# Site-occupation functional of the asymmetric Hubbard dimer

## 1. Premises and conventions

- Two sites $i=1,2$, one orbital each, two electrons, zero temperature.
- Hopping $t>0$, on-site repulsion $U\ge 0$, no repulsion between sites.
- Site energies $v_1,v_2$, with the energy zero set so that $v_1+v_2=0$.

$$
\hat H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_i \hat n_{i\uparrow}\hat n_{i\downarrow}+\sum_i v_i\hat n_i .
$$

Signs: $\Delta v=v_2-v_1$ and $\Delta n=n_1-n_2$. Then $\sum_i v_in_i=-\tfrac12\Delta v\,\Delta n$, and a positive $\Delta v$ favours site 1. Occupations are written $(n_1,n_2)$.

## 2. Reduction to a 3 × 3 block

The six two-electron states split into three singlets and three triplets. Singlet basis:

$$
|20\rangle=c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}|0\rangle,\quad
|S\rangle=\tfrac{1}{\sqrt2}\left(c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow}\right)|0\rangle,\quad
|02\rangle=c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}|0\rangle .
$$

Since $[c^\dagger_a c_b,c^\dagger_d]=\delta_{bd}\,c^\dagger_a$, a hopping term replaces one creation operator by another in place. With $\hat K=\sum_\sigma(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma})$,

$$
\hat K|20\rangle=\hat K|02\rangle=\sqrt2\,|S\rangle,\qquad \hat K|S\rangle=\sqrt2\left(|20\rangle+|02\rangle\right).
$$

In the order $|20\rangle,|S\rangle,|02\rangle$ this gives

$$
H=\begin{pmatrix}U-\Delta v&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U+\Delta v\end{pmatrix}.
$$

**Triplets.** Hopping annihilates them: parallel spins are blocked by the Pauli principle, and in the $S_z=0$ triplet the two contributions cancel. Each site holds one electron, so their energy is 0.

**The ground state is a singlet.** The upper left 2 × 2 block of $H$ has determinant $-2t^2<0$, hence a negative eigenvalue. By the variational principle the lowest singlet energy satisfies $E_0<0$. It is nondegenerate, because with nonzero off-diagonal elements the first component of an eigenvector fixes the other two.

## 3. The cubic

Expanding $\det(E-H)$ along the first row,

$$
(E-U+\Delta v)\left[E(E-U-\Delta v)-2t^2\right]-2t^2(E-U-\Delta v)=0 ,
$$

and collecting the terms in $t^2$,

$$
P(E)\equiv E\left[(E-U)^2-\Delta v^2\right]-4t^2(E-U)=0 .
$$

Substitute $E=\tfrac23U+y$ and define $W=\sqrt{U^2+3\Delta v^2+12t^2}$:

$$
y^3-\tfrac{W^2}{3}\,y+\tfrac{2U}{27}\left(U^2-9\Delta v^2+18t^2\right)=0 .
$$

With $y=\tfrac23W\cos\theta$ and $4\cos^3\theta-3\cos\theta=\cos3\theta$, this becomes

$$
\cos3\theta=\frac{U\left(9\Delta v^2-18t^2-U^2\right)}{W^3}\equiv\cos\varphi,\qquad 0\le\varphi\le\pi .
$$

The lowest root has $\theta=\varphi/3+2\pi/3$, which lies in $[2\pi/3,\pi]$:

$$
E_0=\tfrac23\left[U-W\sin\left(\tfrac{\varphi}{3}+\tfrac{\pi}{6}\right)\right].
$$

## 4. Occupation difference

The Hellmann–Feynman theorem gives $\Delta n=-2\,dE_0/d\Delta v$. Differentiating $P(E_0)=0$ implicitly,

$$
\Delta n=\frac{-4E_0\,\Delta v}{3E_0^2-4UE_0+U^2-\Delta v^2-4t^2}.
$$

The denominator is $P'(E_0)$, positive at the lowest simple root. As $E_0<0$, $\Delta n$ has the sign of $\Delta v$.

**The map $\Delta v\mapsto\Delta n$ is one-to-one onto $(-2,2)$.**

- *Monotonic.* Second-order perturbation theory in a change of $\Delta v$ gives
$$
\frac{d\Delta n}{d\Delta v}=\sum_{k>0}\frac{|\langle k|\Delta\hat n|0\rangle|^2}{E_k-E_0}>0 ,
$$
where $|0\rangle$ is the ground state and $k$ runs over the excited singlets. The sum could vanish only if $|0\rangle$ were an eigenstate of $\Delta\hat n$, that is, one of the three basis states. Hopping couples each of these to another, so none is an eigenstate of $H$.
- *Range.* The trial state $|20\rangle$ gives $E_0\le U-\Delta v$. The hopping block has eigenvalues $0,\pm2t$, so $E_0\ge-2t-\tfrac12\Delta v\,\Delta n$. For $\Delta v>0$ these combine to $\Delta n\ge2-2(U+2t)/\Delta v$, which tends to 2 as $\Delta v\to\infty$. Exchange of the sites gives the limit $-2$.

## 5. Kohn–Sham dimer

Take $U=0$, the same $t$, and a difference $\Delta v_s$ chosen to reproduce $\Delta n$. The one-electron matrix

$$
h=\begin{pmatrix}-\Delta v_s/2&-t\\-t&\Delta v_s/2\end{pmatrix}
$$

has lowest eigenvalue $-\tfrac12\sqrt{4t^2+\Delta v_s^2}$. Two electrons of opposite spin occupy it, so

$$
E_s=-\sqrt{4t^2+\Delta v_s^2},\qquad \Delta n=-2\frac{dE_s}{d\Delta v_s}=\frac{2\Delta v_s}{\sqrt{4t^2+\Delta v_s^2}} .
$$

Squaring and solving, with equal signs of $\Delta v_s$ and $\Delta n$,

$$
\boxed{\Delta v_s=\frac{2t\,\Delta n}{\sqrt{4-\Delta n^2}}}
$$

Then $\sqrt{4t^2+\Delta v_s^2}=4t/\sqrt{4-\Delta n^2}$. The hopping energy is $E_s$ without its potential part:

$$
T_s=E_s+\tfrac12\Delta v_s\Delta n=\frac{-4t+t\,\Delta n^2}{\sqrt{4-\Delta n^2}}
\quad\Rightarrow\quad\boxed{T_s(\Delta n)=-t\sqrt{4-\Delta n^2}}
$$

Differentiation confirms $dT_s/d\Delta n=\Delta v_s/2$.

## 6. Interacting functional

By section 4, $\Delta n$ fixes $\Delta v$, so the hopping plus interaction energy is a function of $\Delta n$:

$$
F(\Delta n)=E_0(\Delta v)+\tfrac12\Delta v\,\Delta n .
$$

Because $dE_0/d\Delta v=-\Delta n/2$, the terms in $d\Delta v$ cancel and $dF/d\Delta n=\Delta v/2$. Define $E_{Hxc}=F-T_s$ and $\Delta v_{Hxc}=\Delta v_s-\Delta v$. Then

$$
\Delta v_{Hxc}=-2\,\frac{dE_{Hxc}}{d\Delta n}.
$$

## 7. Limit $t/U\to0$

Hold $U>0$ and $\Delta v\ge0$ fixed and let $t\to0$. Negative $\Delta v$ follows by exchange of the sites. At $t=0$ the singlet energies are $U-\Delta v$, $0$ and $U+\Delta v$.

**Below the step, $0\le\Delta v<U$.** The lowest root is 0 and simple, so $E_0$ is analytic in $t^2$ and $\Delta v$ near $t=0$, and its expansion may be differentiated. Inserting $E_0=O(t^2)$ in the cubic,

$$
E_0=-\frac{4t^2U}{U^2-\Delta v^2}+O(t^4),\qquad
\Delta n=\frac{16t^2U\Delta v}{(U^2-\Delta v^2)^2}+O(t^4).
$$

The occupations tend to $(1,1)$. Since $\Delta v_s=t\,\Delta n\,[1+O(\Delta n^2)]\to0$,

$$
\Delta v_{Hxc}\to-\Delta v .
$$

**Above the step, $\Delta v>U$.** The lowest root is $U-\Delta v$, again simple. Put $E_0=U-\Delta v+\epsilon$. To first order in $t^2$ the cubic reads $-2\Delta v(U-\Delta v)\epsilon=-4t^2\Delta v$, so

$$
\epsilon=-\frac{2t^2}{\Delta v-U},\qquad \Delta n=2-\frac{4t^2}{(\Delta v-U)^2}+O(t^4).
$$

The occupations tend to $(2,0)$. Here $\sqrt{4-\Delta n^2}\to4t/(\Delta v-U)$ to leading order, hence

$$
\Delta v_s\to\Delta v-U,\qquad \Delta v_{Hxc}\to-U .
$$

**At the step, $\Delta v=U$.** The cubic is $E^2(E-2U)=4t^2(E-U)$. Its negative root is $E_0\simeq-\sqrt2\,t$, and section 4 gives $\Delta n\to1$. Then $\Delta v_s\to0$ and $\Delta v_{Hxc}\to-U$.

For either sign of $\Delta v$:

$$
\boxed{|\Delta v_s|\to\max(0,|\Delta v|-U),\qquad |\Delta v_{Hxc}|\to\min(|\Delta v|,U)}
$$

with $\Delta v_{Hxc}$ opposite in sign to $\Delta v$. It cancels $\Delta v$ up to the step and stays at magnitude $U$ beyond it.

**At fixed $\Delta n$.** Let $0<\Delta n<2$. For any $\delta$ with $0<\delta<U$, the occupation difference at $\Delta v=U-\delta$ tends to 0 and that at $U+\delta$ tends to 2. Monotonicity therefore forces the $\Delta v$ belonging to the fixed $\Delta n$ towards $U$, while $\Delta v_s\to0$. With site exchange, $\Delta v_{Hxc}(\Delta n)\to-U\,\mathrm{sgn}(\Delta n)$ for $0<|\Delta n|<2$: as a function of occupation, the potential jumps by $2U$ at $\Delta n=0$.

## 8. Illustration: a semiconductor double quantum dot

Model two gate-defined dots, one orbital each, sharing two electrons. The assumed parameters are $t=$ 0.1 meV and $U=$ 2 meV, and $\Delta v$ is the detuning between the dots. The formulas of sections 3 to 6 give, with energies in meV:

| $\Delta v$ | $E_0$ | $\Delta n$ | $\Delta v_s$ | $\Delta v_{Hxc}$ |
|---|---|---|---|---|
| 1 | −0.0261 | 0.0329 | 0.00329 | −0.997 |
| 2 | −0.144 | 0.981 | 0.113 | −1.89 |
| 3 | −1.02 | 1.96 | 1.01 | −1.99 |

In the first row $\Delta v_s$ is less than a hundredth of $\Delta v$: $\Delta v_{Hxc}$ cancels nearly the whole detuning. In the last row $\Delta v_{Hxc}$ lies within a twentieth of $U$ from its limit $-U$.

The limit $t/U\to0$ of section 7, in which $\Delta v_{Hxc}$ cancels $\Delta v$ up to the step and stays at $-U$ beyond it, is plotted against the detuning together with the full result for $t=$ 0.1 meV and $t=$ 0.4 meV, all at $U=$ 2 meV. The curve for the smaller hopping follows the limit closely except near $\Delta v=U$, while the larger hopping rounds the corner over a much wider range of detuning.

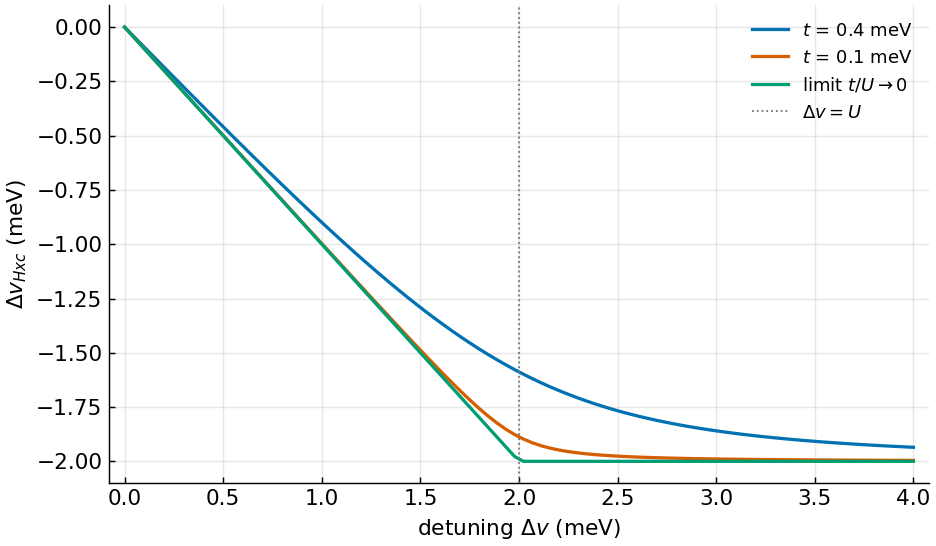

